\section{Continuum potential and barrier angle of an atomic plane}

\subsection{Premises and conventions}

A positive ion of charge number $Z_1$ and mass $M$ moves near a plane of identical atoms with nuclear charge number $Z_2$. The plane is $y=0$, and $\mathbf{s}$ denotes the two coordinates within it. Gaussian notation is used, so that $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$ in SI quantities, where $q_e$ is the elementary charge. The derivation rests on five premises.

\begin{enumerate}
\item The atoms are static and occupy the sites $\boldsymbol{\rho}_j$ of a two-dimensional Bravais lattice.
\item The interaction energy of the ion with the plane is the sum of its interaction energies with the single atoms.
\item Each of these is Lindhard's standard potential at the distance $R$ between ion and nucleus,
\begin{equation}
V(R)=Z_1Z_2e^2\left[\frac{1}{R}-\frac{1}{\sqrt{R^2+C^2a^2}}\right],\qquad C=\sqrt3 ,
\label{eq:standard}
\end{equation}
with the Thomas--Fermi screening length
\begin{equation}
a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_{\mathrm B}}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},
\label{eq:screening}
\end{equation}
where $a_{\mathrm B}$ is the Bohr radius.
\item The ion responds to the average of the interaction energy over its position $\mathbf{s}$ along the plane. This is the continuum premise.
\item The motion is classical and nonrelativistic, and the ion loses no energy to electrons or to recoiling atoms.
\end{enumerate}

The areal density of atoms follows from the crystal to which the plane belongs. Let the crystal have $N$ atoms per volume and consist of equivalent planes with spacing $d_p$. A slab of thickness $d_p$ and unit area contains one plane and $Nd_p$ atoms, so the areal density is $Nd_p$. The area per atom in the plane is $A=1/(Nd_p)$. The abbreviations
\begin{equation}
b=Ca,\qquad K=2\pi Z_1Z_2e^2Nd_p
\label{eq:abbrev}
\end{equation}
are used throughout; $b$ is a length and $K$ is a force.

\subsection{From the lattice sum to a uniform plane}

By the second premise, the interaction energy at height $y$ above the point $\mathbf{s}$ is
\begin{equation}
W(\mathbf{s},y)=\sum_j V\!\left(\sqrt{y^2+|\mathbf{s}-\boldsymbol{\rho}_j|^2}\right).
\end{equation}
It has the periodicity of the lattice, so its average along the plane is its average over one primitive cell of area $A$:
\begin{equation}
U(y)=\frac1A\int_{\mathrm{cell}}d^2s\,\sum_j V\!\left(\sqrt{y^2+|\mathbf{s}-\boldsymbol{\rho}_j|^2}\right).
\end{equation}
Because $V>0$, sum and integral may be interchanged by Tonelli's theorem. In the $j$th term the substitution $\mathbf{s}'=\mathbf{s}-\boldsymbol{\rho}_j$ turns the integral over the cell into an integral over the cell displaced by $-\boldsymbol{\rho}_j$. The displaced cells cover the plane once, without gaps or overlaps. The sum of the integrals is therefore one integral over the entire plane,
\begin{equation}
U(y)=Nd_p\int d^2s'\,V\!\left(\sqrt{y^2+s'^2}\right)
=2\pi Nd_p\int_0^\infty \rho\,V\!\left(\sqrt{y^2+\rho^2}\right)d\rho .
\label{eq:planeint}
\end{equation}
The averaged potential is thus that of atoms smeared uniformly over the plane. It depends on the areal density but not on the arrangement of the sites.

\subsection{The integral}

Let $R=\sqrt{y^2+\rho^2}$. At fixed $y$ this gives $R\,dR=\rho\,d\rho$, and the lower limit $\rho=0$ becomes $R=|y|$. Equations \eqref{eq:standard} and \eqref{eq:planeint} yield
\begin{equation}
U(y)=K\lim_{L\to\infty}\int_{|y|}^{L}\left[1-\frac{R}{\sqrt{R^2+b^2}}\right]dR .
\end{equation}
The finite upper limit $L$ keeps the two terms together, since each of them alone has a divergent integral. An antiderivative of the integrand is $R-\sqrt{R^2+b^2}$, so
\begin{equation}
\int_{|y|}^{L}\left[1-\frac{R}{\sqrt{R^2+b^2}}\right]dR
=L-\sqrt{L^2+b^2}+\sqrt{y^2+b^2}-|y| .
\end{equation}
The contribution of the upper limit vanishes, because
\begin{equation}
L-\sqrt{L^2+b^2}=-\frac{b^2}{L+\sqrt{L^2+b^2}}\longrightarrow 0 .
\end{equation}
The continuum potential of the isolated plane is therefore
\begin{equation}
U(y)=2\pi Z_1Z_2e^2Nd_p\left[\sqrt{y^2+C^2a^2}-|y|\right].
\label{eq:U}
\end{equation}

Multiplying and dividing the bracket by $\sqrt{y^2+b^2}+|y|$ gives the equivalent form
\begin{equation}
U(y)=\frac{Kb^2}{\sqrt{y^2+b^2}+|y|}.
\label{eq:Urat}
\end{equation}
The denominator increases strictly with $|y|$. Hence $U$ is positive, decreases strictly on either side of the plane, and approaches $Kb^2/(2|y|)$ at distances large compared with $b$. Its maximum lies on the plane and is finite:
\begin{equation}
U(0)=Kb=2\pi Z_1Z_2e^2Nd_p\,Ca .
\label{eq:U0}
\end{equation}
The value is finite although $V$ diverges at each nucleus, because the area element $2\pi\rho\,d\rho$ cancels the divergence $1/\rho$ in the average.

\subsection{Verification by Poisson's equation}

The prefactor can be checked against the charge in the plane. For $y\neq0$, differentiation of \eqref{eq:U} gives
\begin{equation}
U'(y)=K\left[\frac{y}{\sqrt{y^2+b^2}}-\operatorname{sgn}y\right].
\label{eq:Up}
\end{equation}
The slope jumps by $-2K$ at $y=0$, so the second derivative, including the plane itself, is
\begin{equation}
U''(y)=K\left[\frac{b^2}{(y^2+b^2)^{3/2}}-2\delta(y)\right].
\label{eq:Upp}
\end{equation}
The electrostatic potential is $U/(Z_1e)$. Poisson's equation in Gaussian units then assigns to the plane the charge density
\begin{equation}
\varrho(y)=-\frac{U''(y)}{4\pi Z_1e}
=Z_2eNd_p\left[\delta(y)-\frac{b^2}{2(y^2+b^2)^{3/2}}\right].
\end{equation}
The first term is the nuclear charge $Z_2e$ of $Nd_p$ atoms per area. The second is the screening charge. Since
\begin{equation}
\int_{-\infty}^{\infty}\frac{b^2\,dy}{2(y^2+b^2)^{3/2}}
=\left[\frac{y}{2\sqrt{y^2+b^2}}\right]_{-\infty}^{\infty}=1 ,
\end{equation}
the screening charge balances the nuclear charge, and the plane is neutral.

\subsection{Transverse energy and barrier angle}

In the continuum potential the Hamiltonian of the ion is
\begin{equation}
H=\frac{p_\parallel^2}{2M}+\frac{p_y^2}{2M}+U(y),
\end{equation}
where $\mathbf{p}_\parallel$ is the momentum along the plane. Since $U$ does not depend on $\mathbf{s}$, $\mathbf{p}_\parallel$ is conserved. Since $H$ is conserved too, so is the transverse energy
\begin{equation}
E_\perp=\frac{p_y^2}{2M}+U(y).
\label{eq:Eperp}
\end{equation}

Let the ion approach from a large distance, where $U\to0$, with kinetic energy $E$ and at an angle $\psi$ to the plane. There $|p_y|=\sqrt{2ME}\,\sin\psi$, and therefore
\begin{equation}
E_\perp=E\sin^2\psi .
\end{equation}
The ion turns back where $p_y=0$, that is, at the distance $y_m>0$ with $U(y_m)=E\sin^2\psi$. Because $U$ falls continuously and strictly from $U(0)$ to zero, there is one such distance if $0<E\sin^2\psi<U(0)$. If $E\sin^2\psi>U(0)$, then $p_y^2$ stays positive everywhere and the ion crosses the plane. For $E>U(0)$ the two cases are separated by the barrier angle $\psi_b$, given by
\begin{equation}
\sin\psi_b=\sqrt{\frac{U(0)}{E}} .
\label{eq:sinpsi}
\end{equation}
The expansion $\arcsin x=x+x^3/6+\dots$ with $x^2=U(0)/E$ shows that $\psi_b$ exceeds $x$ by the relative amount $U(0)/(6E)$ in leading order. For $U(0)\ll E$ the barrier angle in radians is thus
\begin{equation}
\psi_b\simeq\sqrt{\frac{2\pi Z_1Z_2e^2Nd_p\,Ca}{E}} .
\label{eq:psib}
\end{equation}

The distance of closest approach below the barrier angle follows in closed form. Let $\eta=\sin^2\psi/\sin^2\psi_b$ with $0<\eta<1$. The turning condition becomes
\begin{equation}
\sqrt{y_m^2+b^2}=y_m+\eta b .
\end{equation}
Both sides are positive, so squaring introduces no spurious solution. The terms $y_m^2$ cancel, and
\begin{equation}
y_m=Ca\,\frac{1-\eta^2}{2\eta}.
\label{eq:ym}
\end{equation}
This distance tends to zero as $\psi\to\psi_b$. For $\sin\psi=\tfrac12\sin\psi_b$, where $\eta=1/4$, it is $15Ca/8$.

\subsection{An ion between the planes of a crystal}

An ion inside a crystal starts between two planes, where the potential has not fallen to zero. The barrier must then be counted from the middle of the channel. Let $2J+1$ planes lie at $y=nd_p$ with $n=-J,\dots,J$, and let $S_J(y)=\sum_n U(y-nd_p)$. Since $U$ decreases as $1/|y|$, $S_J$ itself grows without bound as $J\to\infty$. The difference
\begin{equation}
\Phi(y)=\lim_{J\to\infty}\left[S_J(y)-S_J(d_p/2)\right]
\end{equation}
nevertheless converges for $0\le y\le d_p$. Indeed, \eqref{eq:Up} gives $|U'(y)|\le Kb^2/(2y^2)$, so the contributions of distant planes to the difference decrease at least as $1/n^2$.

For $0<y<d_p$ no plane is crossed, and \eqref{eq:Upp} shows that every $U(y-nd_p)$ is strictly convex there. Hence $\Phi$ is convex. It is also symmetric about $d_p/2$: reflection of the stack at the middle of the channel exchanges one plane at each end, and the contribution of these planes vanishes as $J\to\infty$. A convex function with this symmetry has its minimum at $y=d_p/2$ and rises towards both planes. The barrier is therefore $\Delta U=\Phi(0)$.

At $y=0$ the distances to the planes are $0$ once and $d_p,\dots,Jd_p$ twice each. At $y=d_p/2$ they are $d_p/2,\,3d_p/2,\dots,(J-\tfrac12)d_p$ twice each and $(J+\tfrac12)d_p$ once. The last term vanishes in the limit, and the others combine to
\begin{equation}
\Delta U=U(0)+2\sum_{m=1}^{\infty}(-1)^m\,U\!\left(\frac{md_p}{2}\right).
\label{eq:dU}
\end{equation}
The terms alternate in sign and decrease strictly to zero in magnitude, so the sum lies between any two consecutive partial sums. The first two give
\begin{equation}
U(0)-2U(d_p/2)<\Delta U<U(0)-2U(d_p/2)+2U(d_p)<U(0).
\label{eq:bounds}
\end{equation}

Let $E$ now be the kinetic energy in the middle of the channel and $\psi$ the angle to the planes there. Conservation of transverse energy gives the angle below which the ion is confined between its two neighbouring planes:
\begin{equation}
\sin\psi_{\mathrm{ch}}=\sqrt{\frac{\Delta U}{E}} .
\label{eq:psich}
\end{equation}
By \eqref{eq:bounds}, $\psi_{\mathrm{ch}}$ is smaller than the barrier angle of an isolated plane at the same numerical value of $E$.

\subsection{Numerical illustration: protons between (100) planes}

Consider protons, $Z_1=1$, with $E=$ 100 keV between the (100) planes of a model fcc contact metal. Its nuclear charge number is that of Au, $Z_2=$ 79, and its cubic lattice parameter is assumed to be $\ell=$ 0.4 nm. The results belong to this model.

The fcc cube contains four atoms, and the (100) planes are half a cube edge apart. Hence
\begin{equation}
N=\frac{4}{\ell^3},\qquad d_p=\frac{\ell}{2},\qquad Nd_p=\frac{2}{\ell^2}.
\end{equation}
The spacing is 0.200 nm and the areal density is 12.5 atoms per nm$^2$. Equation \eqref{eq:screening} gives a screening length of 0.0106 nm, so that $Ca$ is 0.0184 nm.

For an isolated plane, \eqref{eq:U0} gives a barrier $U(0)$ of 165 eV. The barrier angle from \eqref{eq:sinpsi} is 2.32 degrees. The small-angle form \eqref{eq:psib} is lower by a relative amount of 0.027 percent in leading order.

For the stack of planes, the mean of the partial sums of \eqref{eq:dU} up to $m=$ 200 and up to the next term gives a barrier $\Delta U$ of 144 eV. This is 87.4 percent of the barrier of the isolated plane. A proton crossing the middle of the channel is therefore confined between its two neighbouring planes if its angle to them is less than 2.17 degrees.

The distance $y$ from a plane, in units of the spacing $d_p$, runs across one channel in the figure, which shows $U(y)$ of the isolated plane at $y=0$ and $\Phi(y)$ of the stack for protons with $Z_2=$ 79 and $\ell=$ 0.4 nm; the stack is represented by 40 planes on either side of the channel. The potential of the isolated plane falls steadily from its finite maximum, whereas that of the stack rises from zero in the middle of the channel towards both planes. At $y=0$ the curve of the stack ends below that of the isolated plane, which is the reduction of the barrier from $U(0)$ to $\Delta U$.

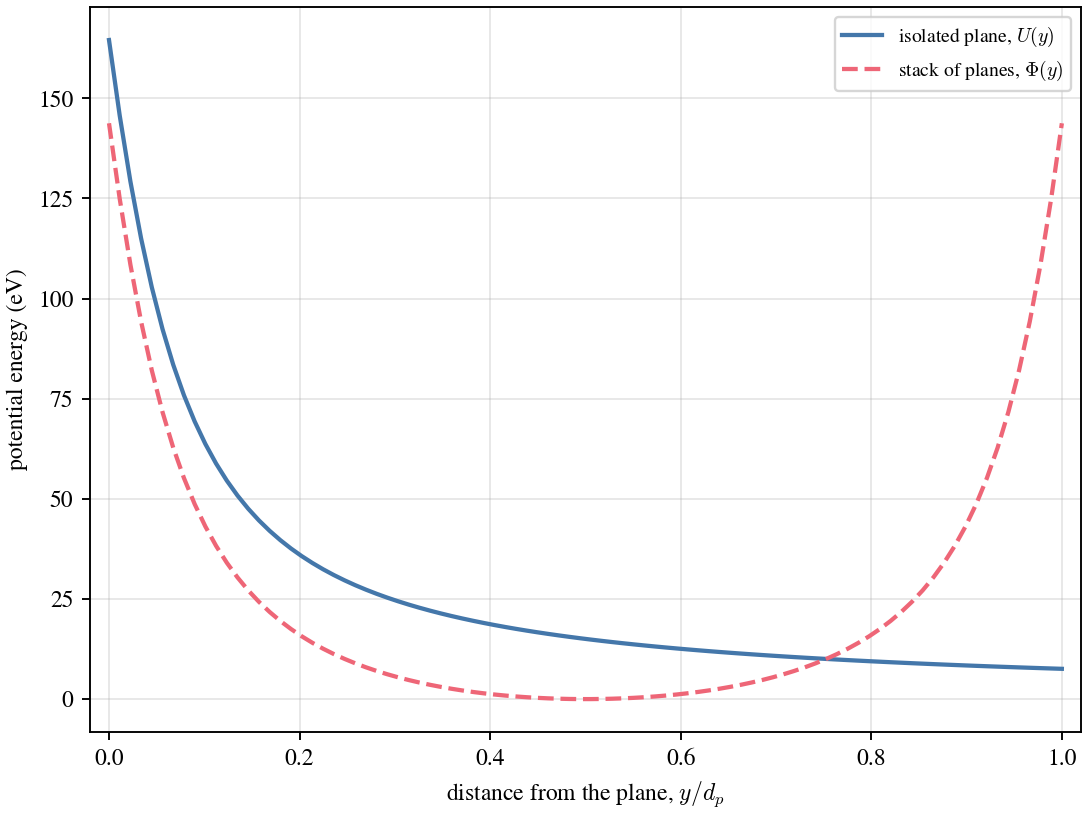

